**Need.** Two plates of the same size must conduct equally well, to within 2 %, at the same fixed temperature. One is undoped. The other must give no Hall voltage in a weak magnetic field. The material is a model semiconductor with mobility ratio $b=\mu_n/\mu_p=2$, intrinsic carrier density $n_i=2.0\times10^{13}\ \mathrm{cm^{-3}}$, equal Hall factors for electrons and holes, and mobilities that doping leaves unchanged. Which net acceptor density $N$ should the second plate have?

**Search.** Go up from $b=2$ on the horizontal axis. The blue lines mark the two dopings that conduct like undoped material. Only one of them also carries orange points.

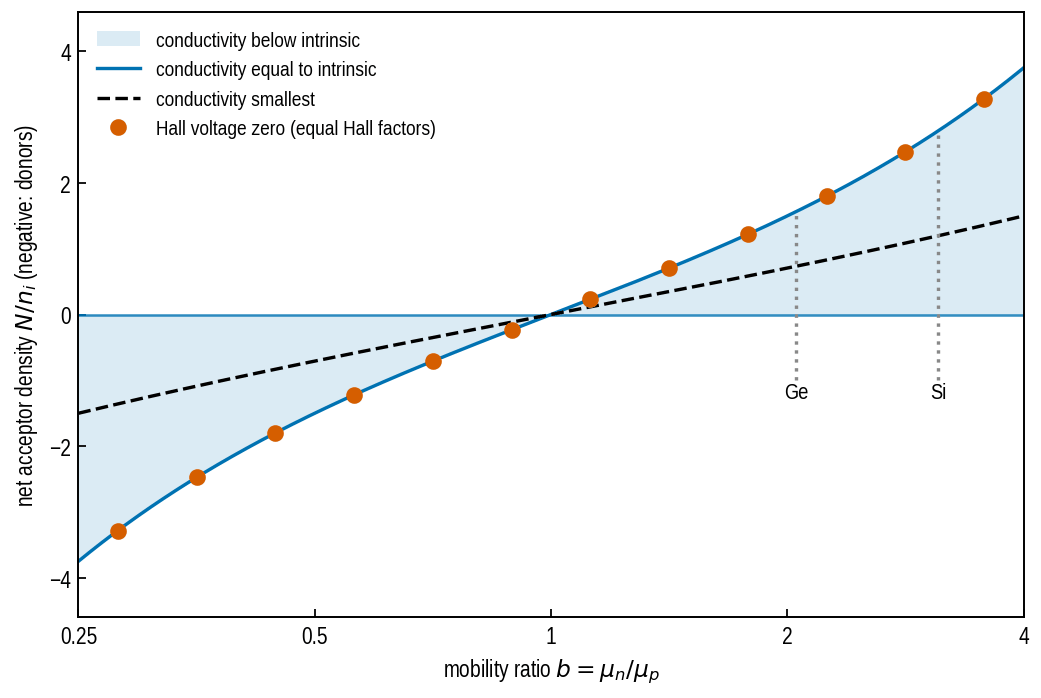

**Choice.** The height of that line at $b=2$, multiplied by $n_i$, gives

$$N=(3.0\pm0.2)\times10^{13}\ \mathrm{cm^{-3}}.$$

**Why one doping meets both demands.** Here the hole density is $p=bn_i$ and the electron density $n=n_i/b$. Hence $\mu_p p=\mu_n n_i$ and $\mu_n n=\mu_p n_i$: the carriers have exchanged their shares of the current, and the sum is unchanged. The weak-field Hall voltage weights each density with the mobility squared, and $\mu_p^2p=\mu_n^2n$, so it cancels.

**Margin.** An error of $0.2\times10^{13}\ \mathrm{cm^{-3}}$ is 0.1 on the vertical axis. It shifts the conductivity by about 1.4 %, inside the 2 % allowed. The Hall sign gives the direction of the correction: electron-like means too few acceptors, hole-like too many.

**Transfer to germanium.** Its mobility ratio is close to 2, but its Hall factors are unequal: the hole factor exceeds the electron factor by a ratio comparable to $b$ or larger. If that ratio equals $b$, the Hall zero drops to the dashed line, where the plate conducts about 6 % less than its undoped partner. For a conductivity match in germanium, take $N$ from the top of the dotted Ge line and check it by comparing conductivities, not by nulling the Hall voltage.